Dear colleague,

Two line lists and two mean-square radii fix three parameters of a moiré minimum in your WSe2/WS2 bilayer: the effective mass, the harmonic frequency and the quartic stiffness. The route goes through the energy-weighted sums of the dipole spectrum, and it needs no model of the interaction between the carriers. Below are the model, a set of data, the derivation, the inversion and the errors.

## Model and data

I treat one isolated minimum at zero magnetic field with $N$ carriers of isotropic effective mass $m$:

$$H=\sum_{i=1}^N\left[\frac{\mathbf p_i^2}{2m}+V(\mathbf r_i)\right]+\sum_{i<j}w(\mathbf r_i-\mathbf r_j),$$

$$V=\tfrac12 m\omega_0^2r^2+b\,r^3\cos3\theta+a\,r^4,\qquad a>0.$$

The origin is the minimum, the $b$ term carries the threefold symmetry of the moiré site, and $a>0$ keeps $V$ bounded below. The interaction $w$ depends on relative positions and may be screened in any way that preserves this property.

Let $|0\rangle$ be a ground state with energy $E_0$, and $\varepsilon_k=E_k-E_0$ the excitation energies. With $\mathbf D=\sum_i\mathbf r_i$, define the strength summed over both in-plane polarisations, and the mean-square radius per carrier:

$$S_k=\sum_{\mu=x,y}|\langle k|D_\mu|0\rangle|^2,\qquad s_N=\frac1N\Big\langle\sum_i r_i^2\Big\rangle.$$

The following values are made for this exercise and rounded as data are. Energies and strengths stand for a calibrated absorption spectrum, and $s_N$ for a density map centred on the minimum.

| | $N=2$ | $N=3$ |
|---|---|---|
| $\varepsilon_1$ (meV) | 39.5 | 42.8 |
| $S_1$ (nm²) | 7.12 | 9.91 |
| $\varepsilon_2$ (meV) | 55.0 | 62.5 |
| $S_2$ (nm²) | 0.44 | 0.51 |
| $s_N$ (nm²) | 7.0 | 9.7 |

The standard errors are 0.1 meV for each energy, 0.02 nm² for each strength and 0.1 nm² for each $s_N$. I take them as independent, and the line lists as complete. The task is to find $m$, $\hbar\omega_0$ and $a$.

## The two sums

Define

$$M_1=\sum_k\varepsilon_kS_k,\qquad M_3=\sum_k\varepsilon_k^3S_k,\qquad Q=\frac{M_3}{M_1}.$$

For any operator $A$ with $A^\dagger=\pm A$, the condition $(H-E_0)|0\rangle=0$ gives

$$\langle A^\dagger(H-E_0)A\rangle=\tfrac12\langle[A^\dagger,[H,A]]\rangle .$$

First put $A=D_\mu$. Potential and interaction commute with positions, so with $P_\mu=\sum_ip_{i\mu}$

$$C_\mu\equiv[H,D_\mu]=-\frac{i\hbar}{m}P_\mu,\qquad \tfrac12\langle[D_\mu,C_\mu]\rangle=\frac{N\hbar^2}{2m}.$$

Adding the two polarisations,

$$M_1=\frac{N\hbar^2}{m}.$$

Next put $A=C_\mu$, which is anti-Hermitian. Since $\langle k|C_\mu|0\rangle=\varepsilon_k\langle k|D_\mu|0\rangle$, the left side is now the cubic sum for polarisation $\mu$. The total momentum $P_\mu$ shifts all carriers together. It therefore commutes with $w$, and $V$ alone contributes:

$$[H,C_\mu]=\frac{\hbar^2}{m}\sum_i\partial_{i\mu}V(\mathbf r_i),\qquad [C_\mu^\dagger,[H,C_\mu]]=\frac{\hbar^4}{m^2}\sum_i\partial_{i\mu}^2V(\mathbf r_i).$$

Half the expectation value, added over $x$ and $y$, is $M_3$. Writing $\langle\nabla^2V\rangle$ for the average per carrier,

$$M_3=\frac{N\hbar^4}{2m^2}\langle\nabla^2V\rangle,\qquad Q=\frac{\hbar^2}{2m}\langle\nabla^2V\rangle .$$

The function $r^3\cos3\theta$ is harmonic, so its Laplacian vanishes. With $\nabla^2r^2=4$ and $\nabla^2r^4=16r^2$,

$$Q_N=(\hbar\omega_0)^2+K s_N,\qquad K=\frac{8\hbar^2a}{m}.$$

The interaction and the threefold term have no term of their own here. They act on $Q_N$ through the radius $s_N$, which you supply as a measured quantity.

The ratio also bounds the lowest dipole-active energy $\varepsilon_1$:

$$Q-\varepsilon_1^2=\frac1{M_1}\sum_k\varepsilon_kS_k(\varepsilon_k^2-\varepsilon_1^2)\ge0 .$$

This is why the inversion uses $Q$ and not the square of the lowest line.

## Inversion

The table gives these sums:

| | $N=2$ | $N=3$ |
|---|---|---|
| $M_1$ (meV nm²) | 305.4 | 456.0 |
| $Q$ (meV²) | 1676 | 1977 |
| $\sqrt Q$ (meV) | 40.94 | 44.46 |

In both columns $\sqrt Q$ lies above the lowest line, as the bound demands.

The linear sum yields the mass. The two values of $M_1/N$ should agree, and they differ by less than the standard error of their difference. I pool them with $M=M_1^{(2)}+M_1^{(3)}$ and the total carrier number $N_{\rm t}=2+3$:

$$m=\frac{N_{\rm t}\hbar^2}{M}.$$

The ratios lie on a straight line in $s$. With $\Delta=s_3-s_2$,

$$K=\frac{Q_3-Q_2}{\Delta},\qquad(\hbar\omega_0)^2=Q_2-Ks_2,\qquad a=\frac{mK}{8\hbar^2}=\frac{N_{\rm t}K}{8M}.$$

The slope is $K=$ 111 meV²/nm² and the intercept is 897 meV². The quartic term supplies 46 percent of $Q_2$.

## How errors carry through

**From lines to ratios.** Differentiating $Q=M_3/M_1$ gives

$$\frac{\partial Q}{\partial S_k}=\frac{\varepsilon_k(\varepsilon_k^2-Q)}{M_1},\qquad \frac{\partial Q}{\partial\varepsilon_k}=\frac{S_k(3\varepsilon_k^2-Q)}{M_1}.$$

Adding the squared contributions, the standard errors are $\sigma_{Q_2}=$ 8.6 meV² and $\sigma_{Q_3}=$ 9.4 meV².

**From ratios to slope and intercept.** To first order, small errors in the point $(s_N,Q_N)$ enter through its vertical offset from the line, $e_N=\delta Q_N-K\,\delta s_N$. Hence

$$\delta K=\frac{e_3-e_2}{\Delta},\qquad \delta(\hbar\omega_0)^2=\frac{s_3e_2-s_2e_3}{\Delta}.$$

With $u_N^2=\sigma_{Q_N}^2+K^2\sigma_s^2$, independence of the data gives

$$\sigma_K=\frac{\sqrt{u_2^2+u_3^2}}{\Delta},\qquad \sigma_{\hbar\omega_0}=\frac{\sqrt{s_3^2u_2^2+s_2^2u_3^2}}{2\hbar\omega_0\,\Delta}.$$

Here $K\sigma_s=$ 11 meV² exceeds both $\sigma_{Q_2}$ and $\sigma_{Q_3}$. The density map therefore contributes more to these errors than the spectrum does. The slope comes out with $\sigma_K=$ 7.5 meV²/nm², so $K$ is more than ten standard errors above zero.

**The mass.** From $m\propto1/M$,

$$\frac{\sigma_m}{m}=\frac1M\sqrt{\sum_{N,k}\left(\varepsilon_{Nk}^2\sigma_S^2+S_{Nk}^2\sigma_\varepsilon^2\right)}.$$

**The quartic coefficient.** $K$ and $M$ share the line data, so their errors are correlated and I differentiate $a=N_{\rm t}K/(8M)$ directly. With $\eta_3=1$ and $\eta_2=-1$,

$$\frac{\partial\ln a}{\partial S_{Nk}}=\frac{\eta_N}{K\Delta}\frac{\partial Q_N}{\partial S_{Nk}}-\frac{\varepsilon_{Nk}}M,\qquad
\frac{\partial\ln a}{\partial\varepsilon_{Nk}}=\frac{\eta_N}{K\Delta}\frac{\partial Q_N}{\partial\varepsilon_{Nk}}-\frac{S_{Nk}}M,\qquad
\frac{\partial\ln a}{\partial s_N}=-\frac{\eta_N}\Delta .$$

Each derivative is multiplied by the standard error of its datum, and the squares are added to give $(\sigma_a/a)^2$.

## Inferred parameters

| Parameter | Value | Standard error |
|---|---|---|
| $m/m_e$ | 0.5004 | 0.0016 |
| $\hbar\omega_0$ (meV) | 30.0 | 1.1 |
| $a$ (meV/nm⁴) | 0.0914 | 0.0061 |

These are the parameters of the model for the exercise data. The coefficient $b$ stays undetermined, because it is absent from both relations used.

## Two systematic errors to check

**Calibration of the strengths.** Suppose all $S_k$ carry a common factor $1+\delta$. It cancels in $Q$, so $K$ and $\omega_0$ stay as they are. $M$ grows by $1+\delta$, and the inferred $m$ and $a$ both shrink by that factor. An uncalibrated spectrum with correct relative strengths thus still gives $\omega_0$ and the ratio $a/m$.

**A missed line.** Suppose a line at energy $\varepsilon'$ with strength $S'$ is absent from the list. Restoring it changes the ratio by

$$Q'-Q=\frac{\varepsilon'S'(\varepsilon'^2-Q)}{M_1+\varepsilon'S'},$$

which is positive for $\varepsilon'^2>Q$. As a trial, take an assumed line at 100 meV in the $N=3$ spectrum, with $S'$ equal to the standard error of one strength, 0.02 nm². It raises $Q_3$ by 35 meV² and $K$ by 13 meV²/nm², which is more than $\sigma_K$. The inferred $\hbar\omega_0$ falls to 28.4 meV. So please search the high-energy side of both spectra down to strengths below $\sigma_S$ before you rely on the error bars above.

The energy $\varepsilon'$ of the line missed in the $N=3$ spectrum is varied in the plot, which shows the inferred $\hbar\omega_0$ for $S'=$ 0.01 and 0.02 nm², with all listed data held fixed. Both curves fall ever further below the value without a missed line as $\varepsilon'$ grows. The weaker line also shifts $\hbar\omega_0$ by more than its standard error, but only from a higher energy on.

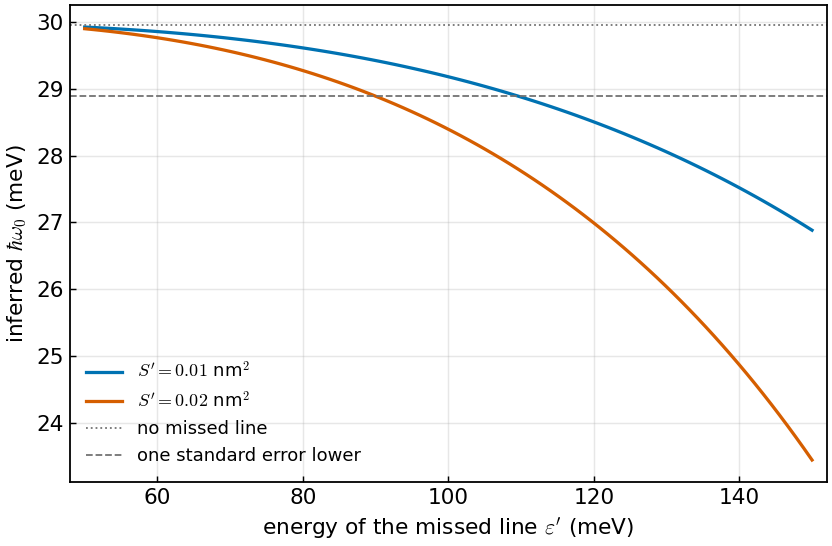

